# Space populations after N spacer generations

## What I count, and the result

I work in a one-dimensional cross-section. Parallel mandrels of width $m$ repeat with pitch $P$. One spacer generation consists of three steps:

1. A film covers both sidewalls of every existing line with the same thickness.
2. A directional etch clears the film from the tops and from the floor, so that one spacer stands on each sidewall.
3. The old lines are removed, and the spacers are the new lines.

The spacer thickness in generation $n$ is $s_n$, and I write $s_0=m$ so that the mandrel is the line of generation zero. A transfer into an underlying layer between generations, if there is one, keeps every width. A "space" is a gap between neighbouring lines. A "population" is a set of spaces with the same process origin; two populations may happen to have equal widths. A sum without terms is zero.

The claim is that after $N\ge 1$ generations one period holds $2^N$ lines of width $s_N$ and $2^N$ spaces. The spaces form $N+1$ populations. For $k=0,1,\dots,N-1$ there are

$$2^k \text{ spaces of width } w_k=s_k-2\sum_{j=k+2}^{N}s_j ,$$

and there is one further space of width

$$w_{\rm out}=P-m-2\sum_{j=1}^{N}s_j .$$

The condition is that all these widths are positive. I call $w_0$ the core space, because it lies where the mandrel stood, and $w_{\rm out}$ the outer space, because it lies between two mandrel sites.

The sum in $w_k$ starts at $k+2$ for the following reason. The space left by a line of width $s_k$ opens at the end of generation $k+1$. The first film that can enter it is therefore that of generation $k+2$.

## Route 1: follow the spaces through one generation

Here I ignore positions and keep a list of widths. Let $S_n$ be the list of spaces in one period after generation $n$, with repeated widths written repeatedly. A space that crosses the period boundary is counted where its left edge lies.

**Start.** Before any spacer there is one line of width $s_0=m$ and one space:

$$S_0=\{P-m\}.$$

**Lines.** Every line has two sidewalls and is replaced by two spacers. The number of lines per period doubles in each generation, so after generation $n$ there are $2^n$ lines, all of width $s_n$.

**Spaces.** In generation $n+1$ two things happen.

- An existing space of width $w$ is bounded by two sidewalls. Each receives a film of thickness $s_{n+1}$, so the space shrinks to $w-2s_{n+1}$. It remains a space if this is positive.
- Each of the $2^n$ old lines is removed. Its two spacers stand at its former edges, so it leaves a new space of width $s_n$.

In list form,

$$S_{n+1}=\{\,w-2s_{n+1}: w\in S_n\,\}\;\cup\;\{\,s_n \text{ repeated } 2^n \text{ times}\,\}.$$

**Induction.** Suppose that after generation $n$ the list contains, for each $k=0,\dots,n-1$, $2^k$ spaces of width

$$s_k-2\sum_{j=k+2}^{n}s_j,$$

and one further space of width $P-m-2\sum_{j=1}^{n}s_j$. For $n=0$ there is no value of $k$, and the statement reduces to $S_0=\{P-m\}$, which is true.

I now apply one more generation. Subtracting $2s_{n+1}$ from each old width extends the upper limit of its sum from $n$ to $n+1$. The case $k=n-1$ needs a separate look, because its sum was empty. Its width was $s_{n-1}$ and becomes $s_{n-1}-2s_{n+1}$. The new sum runs from $k+2=n+1$ to $n+1$ and has this one term, so the formula holds there too.

The removed lines add $2^n$ spaces of width $s_n$. This is the population $k=n$, whose sum is empty after generation $n+1$. The further space becomes $P-m-2\sum_{j=1}^{n+1}s_j$. The statement therefore holds for $n+1$, and by induction for every $N$.

**Number of spaces.** The populations add up to

$$\sum_{k=0}^{N-1}2^k+1=2^N,$$

one space for each line, as a periodic row of lines requires.

**Open spaces at every stage.** I should check that no space closes on the way. Once a space exists, later generations can but narrow it. Its width at any intermediate stage is at least its final width. Positive final widths therefore guarantee that all earlier spaces were open.

**Length check.** Let $T_n$ be the total length of lines and spaces after generation $n$. The next generation adds $2^{n+1}$ spacers of width $s_{n+1}$, takes $2s_{n+1}$ from each of $2^n$ spaces, and turns line length $2^ns_n$ into space length:

$$T_{n+1}=2^{n+1}s_{n+1}+\Big(\sum_{w\in S_n}w-2^n\,2s_{n+1}\Big)+2^ns_n=T_n .$$

Since $T_0=P$, the final lines and spaces fill exactly one period:

$$2^Ns_N+\sum_{k=0}^{N-1}2^kw_k+w_{\rm out}=P .$$

## Route 2: label the final lines and sort them

Now I ignore the history of the spaces. I write down where every final line is, put the lines in order, and subtract neighbouring positions.

**Positions.** Take a line of generation $n-1$ with centre $c$ and width $s_{n-1}$. Its right spacer extends from $c+s_{n-1}/2$ to $c+s_{n-1}/2+s_n$. The centre of that spacer is $c+d_n$, with

$$d_n=\frac{s_{n-1}+s_n}{2},$$

and the left spacer has its centre at $c-d_n$. Each generation thus adds one choice of sign. Starting from the mandrel with centre $pP$, where $p$ is an integer, the final line with signs $\sigma_1,\dots,\sigma_N$ has its centre at

$$x(p;\sigma_1,\dots,\sigma_N)=pP+\sum_{j=1}^{N}\sigma_jd_j,\qquad \sigma_j=\pm1 .$$

Each mandrel gives $2^N$ sign strings, hence $2^N$ lines per period.

**A candidate order.** I order the labels as in a dictionary: first by $p$, then by $\sigma_1$, then by $\sigma_2$, and so on, with $-$ before $+$. Whether this is also the order in space must be proved, and the gaps will prove it.

**Consecutive labels with the same $p$.** Two consecutive sign strings agree in their first $k$ signs, with $0\le k\le N-1$. At place $k+1$ the earlier string has $-$ and the later one has $+$. After that place the earlier string has $+$ throughout and the later one has $-$ throughout:

$$(\sigma_1,\dots,\sigma_k,-,+,\dots,+)\;\to\;(\sigma_1,\dots,\sigma_k,+,-,\dots,-).$$

The distance from the earlier centre to the later one is

$$\Delta_k=2d_{k+1}-2\sum_{j=k+2}^{N}d_j .$$

Both lines have width $s_N$, so the gap between them is $\Delta_k-s_N$. For $k\le N-2$ I insert the $d_j$:

$$\Delta_k-s_N=s_k+s_{k+1}-\sum_{j=k+2}^{N}(s_{j-1}+s_j)-s_N .$$

The sum contains $s_{k+1}$ once, each of $s_{k+2},\dots,s_{N-1}$ twice, and $s_N$ once. The term $s_{k+1}$ cancels, and the final $-s_N$ supplies the second copy of $s_N$. What remains is

$$\Delta_k-s_N=s_k-2\sum_{j=k+2}^{N}s_j=w_k .$$

For $k=N-1$ the sum is empty, and $\Delta_{N-1}-s_N=s_{N-1}+s_N-s_N=s_{N-1}=w_{N-1}$.

**Multiplicity.** There are $2^k$ choices for the common signs $\sigma_1,\dots,\sigma_k$, and each choice gives one consecutive pair. The width $w_k$ therefore occurs $2^k$ times per period.

**The step to the next mandrel.** The last label of mandrel $p$ has all signs $+$, and the first label of mandrel $p+1$ has all signs $-$. Their gap is

$$P-2\sum_{j=1}^{N}d_j-s_N=P-\Big(s_0+2\sum_{j=1}^{N-1}s_j+s_N\Big)-s_N=w_{\rm out}.$$

**The order is right.** If all $w_k$ and $w_{\rm out}$ are positive, each line in the dictionary order lies wholly to the right of its predecessor. The dictionary order is then the order in space, and consecutive labels are true neighbours. The same calculation with $N$ replaced by an earlier generation $n$ has fewer subtracted terms, so its gaps are positive as well. Spacers therefore never overlap at any stage, and the positions I assigned to them can be occupied.

**What the labels add.** This route also gives the sequence of the spaces. For $N=3$, reading from the leftmost line of one mandrel to the leftmost line of the next, the spaces are

$$w_2,\;w_1,\;w_2,\;w_0,\;w_2,\;w_1,\;w_2,\;w_{\rm out}.$$

## What each route assumes

Both routes use the same process premises:

- All films of one generation have the same thickness on every sidewall.
- Sidewalls are vertical, so a line has one width.
- Old lines are removed completely, and removal and transfer change no spacer width or position.
- All final widths in the result are positive.

The agreement of the routes therefore tests the counting and the algebra. It does not test these premises.

**Route 1** needs widths and numbers of lines, but no coordinates. The pitch enters once, through the starting space $P-m$. Positivity is needed so that a narrowed space still exists. The mathematical tool is induction over generations, and the route gives no sequence of spaces.

**Route 2** needs a coordinate for every line and takes the mandrel centres at $pP$. Positivity has a second task here: it proves that consecutive labels are neighbours. The mathematical tool is the ordering of sign strings at fixed $N$.

The coordinate premise can be relaxed in a useful way. Let mandrel $p$ be displaced by $u_p$, so that its centre is at $pP+u_p$. Two lines from the same mandrel share this displacement, and it cancels from all $w_k$. The outer space after mandrel $p$ becomes $w_{\rm out}+u_{p+1}-u_p$. Route 1 gives the same answer, because the starting space is then $P-m+u_{p+1}-u_p$. Here too every resulting space must be positive.

## Octuple patterning from EUV mandrels

I now set $N=3$ and $P=$ 64 nm. The populations are

| Population | Number per period | Width |
|---|---:|---|
| $w_2$ | 4 | $s_2$ |
| $w_1$ | 2 | $s_1-2s_3$ |
| $w_0$, core | 1 | $m-2(s_2+s_3)$ |
| $w_{\rm out}$, outer | 1 | $P-m-2(s_1+s_2+s_3)$ |

### Target thicknesses

Let every final line have the target width $L=s_N$ and every final space the target width $g$. Setting $w_k=g$ gives

$$s_k=g+2\sum_{j=k+2}^{N}s_j .$$

I subtract the equation for $k+1$ from that for $k$ and find

$$s_k=s_{k+1}+2s_{k+2},\qquad s_N=L,\quad s_{N-1}=g .$$

A trial solution $s_{N-j}=r^j$ requires $r^2=r+2$, so $r=2$ or $r=-1$. The two end values fix the coefficients:

$$s_{N-j}=\frac{2^j(L+g)+(-1)^j(2L-g)}{3}.$$

The length check with all spaces equal to $g$ gives $P=2^N(L+g)$.

I choose equal lines and spaces as the target, $L=g=P/16$. The final pitch is 8.0 nm, and the targets are:

| Quantity | Target (nm) |
|---|---:|
| mandrel $m$ | 20.0 |
| spacer $s_1$ | 12.0 |
| spacer $s_2$ | 4.0 |
| spacer $s_3$ | 4.0 |
| every final space $g$ | 4.0 |

### The same percentage error in all spacers

Let every spacer have thickness $s_j(1+\varepsilon)$, while $m$ and $P$ stay on target. For $k\ge1$ the width $w_k$ is a linear combination of spacer thicknesses without a constant term. It scales as a whole:

$$\delta w_k=\varepsilon g\qquad(k\ge1).$$

The core space contains the fixed length $m$. At target, $2(s_2+s_3)=m-g$, and so

$$\delta w_0=-\varepsilon(m-g).$$

The outer space contains the fixed length $P-m$. At target, $2(s_1+s_2+s_3)=P-m-g$, and so

$$\delta w_{\rm out}=-\varepsilon(P-m-g).$$

For an assumed common error $\varepsilon=$ 2 % I get

| Feature | Number per period | Change (nm) | Width (nm) |
|---|---:|---:|---:|
| line | 8 | 0.08 | 4.08 |
| $w_2$ | 4 | 0.08 | 4.08 |
| $w_1$ | 2 | 0.08 | 4.08 |
| $w_0$, core | 1 | -0.32 | 3.68 |
| $w_{\rm out}$, outer | 1 | -0.80 | 3.20 |

The changes, weighted by their numbers, must add up to zero because the period is fixed:

$$8\varepsilon L+6\varepsilon g-\varepsilon(m-g)-\varepsilon(P-m-g)=\varepsilon\,[\,8(L+g)-P\,]=0 .$$

Four populations by origin thus show three different widths under this error. The populations $w_1$ and $w_2$ stay equal, while the core and outer spaces move the other way. The outer change is 2.5 times the core change.

For a positive error the outer space closes first, at

$$\varepsilon_{\rm c}=\frac{g}{P-m-g},$$

which is 10.0 %. The core space would close at $g/(m-g)$, which is 25.0 %. The population formulas therefore apply to this design for $-1<\varepsilon<\varepsilon_{\rm c}$.

The outer space narrows faster than the core space as $\varepsilon$ grows, while $w_1$ and $w_2$ widen together. The figure shows these final widths against the common spacer error, with $m=$ 20.0 nm and $P=$ 64 nm held fixed. All the lines cross at the target width $g$ for $\varepsilon=0$, and the outer space reaches zero at the right edge, where $\varepsilon=\varepsilon_{\rm c}$.

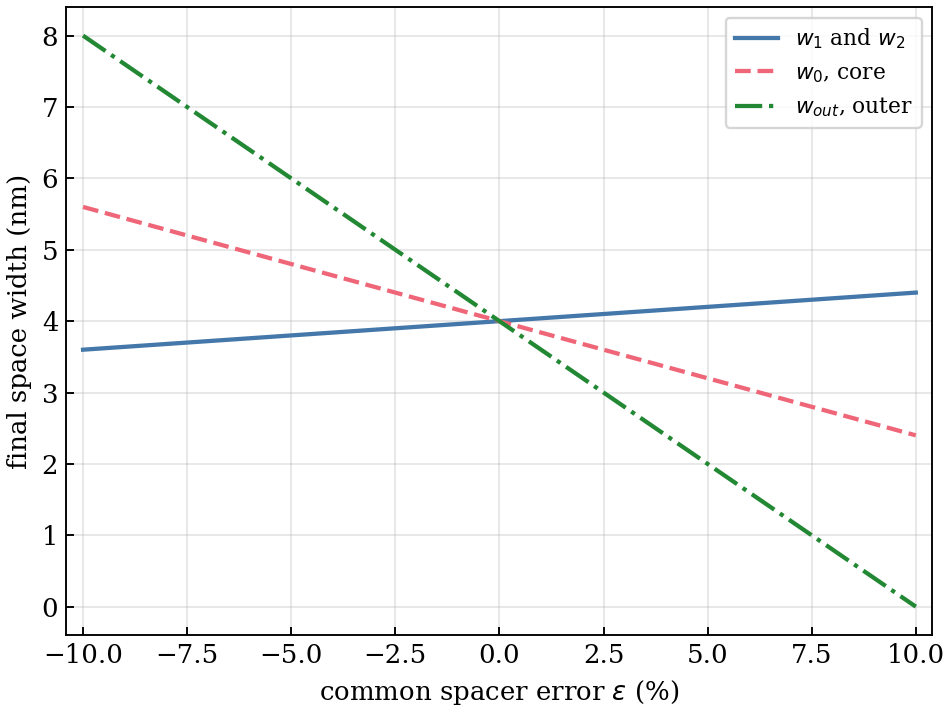

### How much the mandrel width can repair

Take $0<\varepsilon<\varepsilon_{\rm c}$ and change the mandrel width by $\delta m$ at fixed pitch. The core space gains $\delta m$, the outer space loses $\delta m$, and the other spaces do not change. The two become equal when

$$\delta m=-\varepsilon\left(\frac P2-m\right),$$

here -0.24 nm. Both are then 3.44 nm wide.

Their sum does not depend on $m$, so the smaller of the two can never exceed half that sum. The other six spaces remain at $g(1+\varepsilon)$. The difference between the widest and the narrowest space is therefore at least

$$g(1+\varepsilon)-\left[g-\frac{\varepsilon(P-2g)}2\right]=\frac{\varepsilon P}{2},$$

and the mandrel change above attains this bound. The difference falls from $\varepsilon(P-m)=$ 0.88 nm to 0.64 nm. The rest is out of reach of the mandrel width and requires a change in the spacers or the pitch.